# Shelf-life scaling of diluted diborane

I treat a sealed, rigid, well-mixed cylinder at constant temperature, with no gas withdrawn. Concentrations are amounts per volume: $c=[\mathrm{B_2H_6}]$ and $b=[\mathrm{BH_3}]$. The gas is ideal, nitrogen is inert, and the rate and equilibrium constants depend on temperature alone. I follow the initial loss, so I leave out reverse reactions of the products and their further reactions.

## Problem 1: What does one slow step cost?

My model mechanism has three steps:

- (E) $\mathrm{B_2H_6 \rightleftharpoons 2\,BH_3}$, kept at equilibrium, with $K=b^2/c$.
- (S) $\mathrm{BH_3+B_2H_6\to B_3H_7+H_2}$, rate limiting, with rate $r=k_2bc$.
- (F) $\mathrm{B_3H_7+B_2H_6\to B_4H_{10}+BH_3}$, consuming $\mathrm{B_3H_7}$ as quickly as it forms.

How much diborane is lost per slow event, and what happens to the cylinder pressure?

**Solution.** Since (F) follows each (S), I add the two. The $\mathrm{BH_3}$ and $\mathrm{B_3H_7}$ cancel:

$$\mathrm{2\,B_2H_6\to B_4H_{10}+H_2}.$$

Each slow event therefore costs two diborane molecules. To account for the $\mathrm{BH_3}$ pool as well, I count the inventory in diborane equivalents, $s=c+b/2$. Step (S) lowers it by $1+\tfrac12$ and step (F) by $1-\tfrac12$, while (E) leaves it unchanged. Hence

$$\frac{ds}{dt}=-2k_2bc .$$

The net reaction turns two gas molecules into two gas molecules. If the products stay gaseous and the $\mathrm{BH_3}$ pool is neglected, the total amount of gas is constant, and so is the pressure. A pressure gauge cannot reveal this loss; I need a composition measurement.

If a fraction $f$ of the initial diborane is gone, its mole fraction has dropped from $x_0$ to $x_0(1-f)$, and hydrogen has reached $x_0f/2$.

## Problem 2: Where does the power 3/2 come from?

Express the loss through $c$ alone, and find the condition under which it is a pure power law.

**Solution.** The equilibrium gives $b=\sqrt{Kc}$. The inventory is then $s=c+\tfrac12\sqrt{Kc}$, and its derivative is

$$\frac{ds}{dc}=1+\frac14\sqrt{\frac Kc}.$$

I insert this and $b$ into the balance of Problem 1:

$$\left(1+\frac14\sqrt{\frac Kc}\right)\frac{dc}{dt}=-2k_2\sqrt K\,c^{3/2}.$$

The ratio $\sqrt{K/c}$ equals $b/c$. When $b\ll c$, the bracket tends to one and

$$\frac{dc}{dt}=-k\,c^{3/2},\qquad k=2k_2\sqrt K .$$

One power of $c$ comes from the diborane molecule that is struck. The other half power comes from the $\mathrm{BH_3}$ that strikes it. The constant $k$ contains the factor 2 from the stoichiometry, so it is the constant of diborane loss, not of slow events.

## Problem 3: How long until a fraction $f$ is lost?

Start from $c(0)=c_0$. Find the time $t_f$ at which $c=(1-f)c_0$, and the correction for a small but finite $\mathrm{BH_3}$ pool.

**Solution.** I separate the variables and integrate:

$$k\,t_f=\int_{(1-f)c_0}^{c_0}c^{-3/2}\,dc
=\frac{2}{\sqrt{c_0}}\left[(1-f)^{-1/2}-1\right].$$

This gives

$$\boxed{\,t_f=\frac{2\left[(1-f)^{-1/2}-1\right]}{k\sqrt{c_0}}\,}$$

Solved for the concentration, the same result reads

$$c(t)=\frac{c_0}{\left(1+\tfrac12k\sqrt{c_0}\,t\right)^2}.$$

For small $f$ the numerator expands as $f+\tfrac34f^2+\dots$. To leading order the time is proportional to the permitted loss.

For the correction I keep the bracket of Problem 2. It adds

$$\frac{\sqrt K}{4k}\int_{(1-f)c_0}^{c_0}\frac{dc}{c^2}
=\frac{\sqrt K}{4kc_0}\left[\frac1{1-f}-1\right]$$

to the time. Factoring the difference of squares, I find that $t_f$ is multiplied by

$$1+\frac18\sqrt{\frac K{c_0}}\left[1+(1-f)^{-1/2}\right].$$

The correction term itself grows as $c_0^{-1/2}$ on dilution. The boxed formula thus requires $K\ll c_0$ in the most dilute cylinder I compare, with $f$ not close to one.

## Problem 4: Which kind of dilution helps?

I can dilute in two ways:

1. Fill a cylinder to the same total pressure $P$ with a mixture whose diborane mole fraction is $m$ times smaller.
2. Keep the diborane already in the cylinder and add nitrogen until its mole fraction is $m$ times smaller.

Compare the shelf lives at the same temperature and the same $f$.

**Solution.** The ideal-gas law gives $c_0=x_0P/(R_\mathrm{g}T)$, where $R_\mathrm{g}$ is the gas constant. Therefore

$$t_f=\frac{2\left[(1-f)^{-1/2}-1\right]}{k}\sqrt{\frac{R_\mathrm{g}T}{x_0P}} .$$

In the first case $x_0$ falls by $m$ at fixed $P$, so the life grows by $\sqrt m$. In the second case $P$ rises by the factor $m$ by which $x_0$ falls. The product $x_0P$ is unchanged, and so is the life.

What counts is the partial pressure of diborane, not its mole fraction by itself. The scaling $t_f\propto c_0^{-1/2}$ covers both cases, whereas $t_f\propto x_0^{-1/2}$ holds at fixed total pressure.

The square root also sets the price of a longer life: at fixed $P$, doubling $t_f$ takes a fourfold dilution, which leaves a quarter of the diborane in each cylinder.

## Problem 5: A cylinder with 1 percent diborane in nitrogen at 20 °C

I need a value of $k$, so I set up a model reference cylinder. It holds an assumed 10 percent diborane in nitrogen and loses an assumed 5 percent of its diborane in an assumed 100 days. Both cylinders are at 20 °C and an assumed total pressure of 5 × 10⁶ Pa. I take $K\ll c_0$ in both.

Find:

1. the time in which the 1 percent mixture loses the same fraction;
2. the time for a permitted loss of 2 percent;
3. the loss after 365 days;
4. the mole fraction that would limit the loss to 5 percent over those 365 days.

**Solution.** At $T=$ 293.15 K the initial diborane concentrations are:

| Mixture | $c_0$ in mol/m³ |
|---|---|
| 10 percent | 205 |
| 1 percent | 20.5 |

The reference cylinder and the boxed formula give

$k=$ 4.20 × 10⁻¹⁰ $\mathrm{m^{3/2}\,mol^{-1/2}\,s^{-1}}$.

This value belongs to the model, as do the times that follow from it.

**Same fractional loss.** With this $k$ and the lower $c_0$, the 1 percent mixture loses 5 percent of its diborane in 316 days. The ratio to the reference time is 3.16, the square root of the dilution factor 10. The assumed pressure cancels from this ratio because both cylinders share it.

At that moment the diborane mole fraction has gone from 1 percent to 0.950 percent. By the net reaction of Problem 1, the hydrogen mole fraction is 0.0250 percent.

**Tighter limit.** For a permitted loss of 2 percent the same formula gives 124 days.

**Loss after a fixed time.** From $c(t)$ in Problem 3,

$$f(t)=1-\left(1+\tfrac12k\sqrt{c_0}\,t\right)^{-2}.$$

After 365 days the 1 percent mixture has lost 5.74 percent of its diborane. This exceeds the 5 percent limit.

**Mixture for the required life.** At fixed $P$, $T$ and $f$, the relation $t_f\propto x_0^{-1/2}$ turns into

$$x_0=x_\mathrm{ref}\left(\frac{t_\mathrm{ref}}{t_f}\right)^2 .$$

For 5 percent loss in 365 days this gives 0.751 percent diborane. In the model, the 1 percent mixture must be diluted further to this mole fraction, at the same filling pressure, to meet the limit.

The plot below shows the times for losses of 5 percent and 2 percent against the initial diborane mole fraction, at 20 °C and a fixed total pressure of 5 × 10⁶ Pa, with $k$ from the model reference cylinder. On the logarithmic axes both are straight lines of slope $-1/2$, and the tighter limit shortens the life by the same factor at every dilution. The line for 5 percent loss reaches the required 365 days at 0.751 percent diborane.

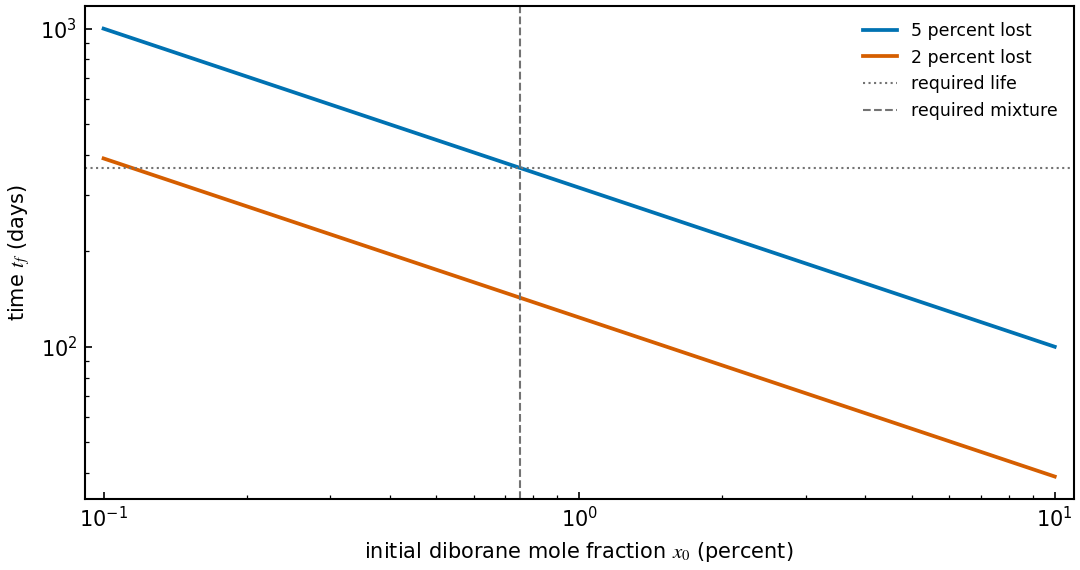

